\section*{Water-gas shift on a copper wiring film: response of a two-route mechanism}

\subsection*{Question}

A copper wiring film is annealed in a mixture of CO, H$_2$O, CO$_2$ and H$_2$. Its surface is represented by a mean-field model with one kind of site, written $*$, and nine reversible steps:
\begin{equation}
\begin{aligned}
1:&\ \mathrm{CO}+*\rightleftharpoons \mathrm{CO}^* &
2:&\ \mathrm{H_2O}+*\rightleftharpoons \mathrm{H_2O}^* \\
3:&\ \mathrm{H_2O}^*+*\rightleftharpoons \mathrm{OH}^*+\mathrm{H}^* &
4:&\ \mathrm{OH}^*+*\rightleftharpoons \mathrm{O}^*+\mathrm{H}^* \\
5:&\ \mathrm{CO}^*+\mathrm{O}^*\rightleftharpoons \mathrm{CO_2}^*+* &
6:&\ \mathrm{CO}^*+\mathrm{OH}^*\rightleftharpoons \mathrm{COOH}^*+* \\
7:&\ \mathrm{COOH}^*+*\rightleftharpoons \mathrm{CO_2}^*+\mathrm{H}^* &
8:&\ \mathrm{CO_2}^*\rightleftharpoons \mathrm{CO_2}+* \\
9:&\ 2\mathrm{H}^*\rightleftharpoons \mathrm{H_2}+2* & &
\end{aligned}
\end{equation}
The redox route uses steps 1--5, 8 and 9, and the carboxyl route uses steps 1--3 and 6--9. Every step of a route has stoichiometric number $\sigma_i=1$. Both routes give CO + H$_2$O $\rightleftharpoons$ CO$_2$ + H$_2$.

The enthalpies and entropies below are assumed parameters of the model. Gaseous CO, H$_2$O and H$_2$ and the free site have $H=S=0$. This choice fixes the references of C, H, O and the site, and it changes no reaction difference.

\begin{center}
\begin{tabular}{lcc}
Species & $H$ / kJ mol$^{-1}$ & $S$ / J mol$^{-1}$ K$^{-1}$ \\ \hline
CO$_2$ (gas) & $-40$ & $-40$ \\
CO$^*$ & $-50$ & $-120$ \\
H$_2$O$^*$ & $-30$ & $-110$ \\
OH$^*$ & $-2$ & $-75$ \\
O$^*$ & $35$ & $-50$ \\
H$^*$ & $-25$ & $-50$ \\
CO$_2^*$ & $-50$ & $-140$ \\
COOH$^*$ & $-10$ & $-180$
\end{tabular}
\end{center}

Steps 4 and 6 are slow, and the other steps are quasi-equilibrated. The starting temperature is $T_0=500$ K. Each change below is made separately, except that (d) builds on (c). Predict the sign of the effect by reasoning, then calculate its size.

\begin{enumerate}
\item[(a)] The temperature is raised to $T_1=550$ K. What happens to the overall equilibrium constant $K$, and in which direction does a gas equilibrated at $T_0$ react?
\item[(b)] O$^*$ is bound more strongly by an assumed $\delta_{\mathrm O}=12$ kJ/mol. An assumed fraction $\lambda=0.5$ of this appears as a lower forward barrier of step 4. The gas has equal pressures of CO and CO$_2$. What happens to $K$ and to the redox rate?
\item[(c)] The reverse barrier $E_{-7}$ alone is raised by $\delta=5$ kJ/mol. What does the altered model predict for an equilibrated gas, and where does a closed vessel come to rest?
\item[(d)] The change in (c) is masked by adjusting $A_{-7}$ so that $K$ is correct at $T_0$. The temperature is then raised to $T_1$. What error remains?
\item[(e)] The step $10:\ 2\mathrm{OH}^*\rightleftharpoons \mathrm{H_2O}^*+\mathrm{O}^*$ is added with an assumed forward barrier of 30 kJ/mol. Which of its parameters are no longer free?
\end{enumerate}

\subsection*{Solution: the relations needed}

Gas activities are $p/p^\circ$, with a fixed standard pressure $p^\circ$, and surface activities are site fractions $\theta$. The gas is ideal, and surface energies do not depend on coverage. Rate constants have the form $k_i=A_i\,e^{-E_i/RT}$. All $A$, $E$, $H$ and $S$ are independent of temperature over the interval considered.

Let $\nu_{ij}$ be the stoichiometric coefficient of species $j$ in step $i$, positive for products. Detailed balance gives
\begin{equation}
\frac{k_i}{k_{-i}}=K_i=\exp\!\left(\frac{\Delta S_i}{R}-\frac{\Delta H_i}{RT}\right),\qquad
\Delta H_i=\sum_j\nu_{ij}H_j,\quad \Delta S_i=\sum_j\nu_{ij}S_j .
\end{equation}
Along a route the surface species cancel, so
\begin{equation}
\prod_i\left(\frac{k_i}{k_{-i}}\right)^{\sigma_i}=K=\exp\!\left(\frac{\Delta S}{R}-\frac{\Delta H}{RT}\right).
\end{equation}
The logarithm of each side is a constant plus a multiple of $1/T$. Equality throughout a temperature interval therefore requires two separate conditions:
\begin{equation}
\sum_i\sigma_i(E_i-E_{-i})=\Delta H,\qquad
\prod_i\left(\frac{A_i}{A_{-i}}\right)^{\sigma_i}=e^{\Delta S/R}.
\end{equation}
Both hold for every route if each species has one $H$ and one $S$, and if the reverse parameters are obtained from
\begin{equation}
E_{-i}=E_i-\Delta H_i,\qquad A_{-i}=A_i\,e^{-\Delta S_i/R}.
\end{equation}

\textbf{Number of constraints.} The stoichiometric matrix of all species, gaseous and adsorbed, has rank 8. Its surface part, including the free site, has rank 7. The difference is the number of independent gas reactions, here 1. The number of constraints on the ratios $k_i/k_{-i}$ is
\begin{equation}
9-8+1=2,
\end{equation}
one for each independent route. Each constraint has an enthalpic and an entropic part.

\textbf{Check of the table.} The routes differ in steps 4 and 5 against steps 6 and 7. The enthalpy sums of these pairs are $-23$ and $-23$ kJ/mol, so they agree.

\textbf{Direction of a route.} For each step, form the ratio of reverse to forward rate and multiply these ratios along the route. Surface activities cancel, and the product is $Q/K_{\mathrm{route}}$, where
\begin{equation}
Q=\frac{p_{\mathrm{CO_2}}\,p_{\mathrm{H_2}}}{p_{\mathrm{CO}}\,p_{\mathrm{H_2O}}},\qquad
K_{\mathrm{route}}=\prod_i K_i^{\sigma_i}.
\end{equation}
Quasi-equilibrated steps contribute factors of 1. With forward rate $r^+$ of the slow step, the net rate is
\begin{equation}
r=r^+\left(1-\frac{Q}{K_{\mathrm{route}}}\right).
\end{equation}

\subsection*{(a) Higher temperature}

\textbf{Reasoning.} The sum of barrier differences equals $\Delta H$, which is negative. Heating therefore lowers $K$, by the same factor on both routes. A gas equilibrated at $T_0$ then has $Q>K(T_1)$ and reacts backwards.

\textbf{Calculation.} The prefactors cancel in the ratio:
\begin{equation}
\frac{K(T_1)}{K(T_0)}=\exp\!\left[-\frac{\Delta H}{R}\left(\frac1{T_1}-\frac1{T_0}\right)\right]=0.417.
\end{equation}
The constant falls from 123 to 51.2. Immediately after heating, with the gas composition unchanged,
\begin{equation}
\frac{r}{r^+}=1-\frac{K(T_0)}{K(T_1)}=-1.40
\end{equation}
on each route. The negative sign confirms the predicted direction.

\subsection*{(b) Stronger binding of oxygen}

\textbf{Reasoning.} O$^*$ is formed in step 4 and consumed in step 5. Its enthalpy cancels from the route sum, so $K$ does not change. The lower forward barrier of step 4 raises the redox rate at fixed free-site fraction.

\textbf{Calculation.} The barrier changes in step 4 are
\begin{equation}
\Delta E_4=-\lambda\delta_{\mathrm O},\qquad \Delta E_{-4}=(1-\lambda)\delta_{\mathrm O}.
\end{equation}
Thus $E_4-E_{-4}$ falls by $\delta_{\mathrm O}$, while $E_5-E_{-5}$ rises by $\delta_{\mathrm O}$. The forward rate is $k_4(\theta_{\mathrm{OH}}/\theta_*)\theta_*^2$, and steps 2, 3 and 9 fix $\theta_{\mathrm{OH}}/\theta_*$. At fixed $\theta_*$ the rate changes by the factor
\begin{equation}
\exp\!\left(\frac{\lambda\delta_{\mathrm O}}{RT_0}\right)=4.23.
\end{equation}
The reverse rate changes by the same factor. Its rate constant falls by $e^{-(1-\lambda)\delta_{\mathrm O}/RT_0}$, while $\theta_{\mathrm O}/\theta_*$ rises by $e^{\delta_{\mathrm O}/RT_0}$. The ratio $Q/K$ is thereby preserved, and the net rate scales in the same way.

It remains to bound the loss of free sites. Let $y=\theta_{\mathrm O}/\theta_*$ after the change. With equal pressures of CO and CO$_2$, steps 1, 5 and 8 give
\begin{equation}
y=\exp\!\left(\frac{S_{\mathrm O}-S_{\mathrm{CO_2}}}{R}-\frac{H_{\mathrm O}-\delta_{\mathrm O}-H_{\mathrm{CO_2}}}{RT_0}\right),
\end{equation}
where $H_{\mathrm O}$ and $S_{\mathrm O}$ are the table values for O$^*$, and those with subscript CO$_2$ refer to the gas. This $y$ is below one millionth. Site conservation gives $\theta_*^2$ a reduction factor no smaller than $(1+y)^{-2}\geq 1-2y$. Site blocking therefore lowers the calculated gain by less than two parts in a million.

\subsection*{(c) One reverse barrier changed alone}

\textbf{Reasoning.} The carboxyl sum of $E_i-E_{-i}$ falls by $\delta$, while the redox sum stays at $\Delta H$. The carboxyl route therefore has too large an equilibrium constant. In a truly equilibrated gas, the redox route is at rest and the carboxyl route falsely runs forward.

\textbf{Calculation.} The error factor is
\begin{equation}
f=\frac{K_{\mathrm{carboxyl}}}{K}=e^{\delta/RT_0}=3.33.
\end{equation}
At $Q=K$, the false net rate as a fraction of the carboxyl forward rate is
\begin{equation}
\frac{r}{r^+}=1-\frac1f=0.700.
\end{equation}
In a closed vessel the composition becomes stationary when the two net rates sum to zero. Let $w$ be the carboxyl share of the total forward rate at that composition, assumed to be 0.5. Then
\begin{equation}
(1-w)\left(1-\frac{Q}{K}\right)+w\left(1-\frac{Q}{fK}\right)=0,
\qquad
\frac{Q}{K}=\frac1{1-w+w/f}=1.54.
\end{equation}
This value lies between 1 and $f$. The vessel rests at excess product, with the carboxyl route running forward and the redox route backward at equal rates. This circulation violates detailed balance.

\subsection*{(d) An error masked at one temperature}

\textbf{Reasoning.} The higher barrier makes $k_{-7}$ too small, so $A_{-7}$ must be raised to restore $K$ at $T_0$. On heating, the effect of the extra barrier weakens, while the larger prefactor remains. Hence $k_{-7}$ becomes too large and $K_{\mathrm{carboxyl}}$ too small. The error has the opposite sign to that in (c).

\textbf{Calculation.} The required multiplier of $A_{-7}$ is $e^{\delta/RT_0}=f$. At another temperature,
\begin{equation}
\frac{K_{\mathrm{carboxyl}}(T)}{K(T)}=\exp\!\left[\frac{\delta}{R}\left(\frac1T-\frac1{T_0}\right)\right].
\end{equation}
At $T_1$ this ratio is 0.896. In a gas truly equilibrated at $T_1$, the carboxyl route has
\begin{equation}
\frac{r}{r^+}=1-\frac{K(T_1)}{K_{\mathrm{carboxyl}}(T_1)}=-0.116,
\end{equation}
so it falsely runs backward. The enthalpic and entropic errors cancel at $T_0$ and at no other temperature, because the exponent vanishes there alone.

Temperature $T$ is varied in the plot of $K_{\mathrm{carboxyl}}/K$, with $\delta=5$ kJ/mol and the masking temperature $T_0=500$ K held fixed. With the barrier raised alone, as in (c), the ratio stays above 1 over the whole range shown. With $A_{-7}$ adjusted as well, it crosses 1 at $T_0$, so the carboxyl constant is too large below this temperature and too small above it.

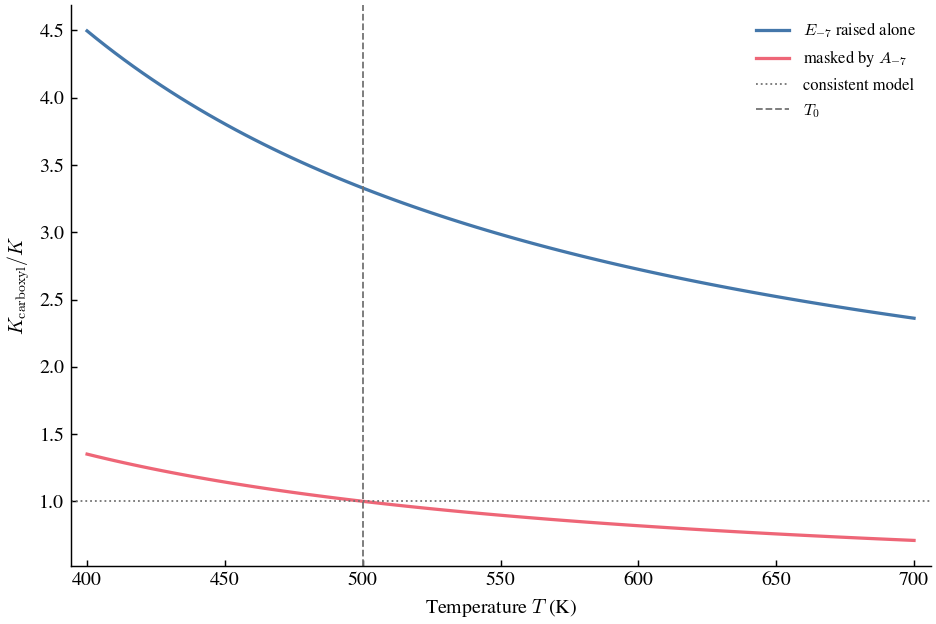

\subsection*{(e) An added step}

\textbf{Reasoning.} Step 10 equals step 4 minus step 3. It adds a row to the stoichiometric matrix without raising the rank. The number of constraints becomes $10-8+1=3$. The new constraint fixes $K_{10}$, and $K$ stays unchanged. Since the table makes step 10 endothermic, its reverse barrier must be lower than its forward barrier.

\textbf{Calculation.} The two parts of $K_{10}=K_4/K_3$ give
\begin{equation}
E_{10}-E_{-10}=\Delta H_4-\Delta H_3=9\ \mathrm{kJ/mol},
\end{equation}
\begin{equation}
\frac{A_{10}}{A_{-10}}=\exp\!\left(\frac{\Delta S_4-\Delta S_3}{R}\right)=0.300.
\end{equation}
The reverse barrier is therefore 21 kJ/mol. One prefactor may still be chosen, and the other follows from the ratio.

The added step opens a third route, with $\sigma_3=2$, $\sigma_i=1$ for steps 1, 2, 5, 8, 9 and 10, and $\sigma_i=0$ for steps 4, 6 and 7. Its equilibrium constant is
\begin{equation}
K_1K_2K_3^2K_5K_8K_9K_{10}=K_1K_2K_3K_4K_5K_8K_9=K .
\end{equation}
The new route therefore leads to the same gas equilibrium as the other two.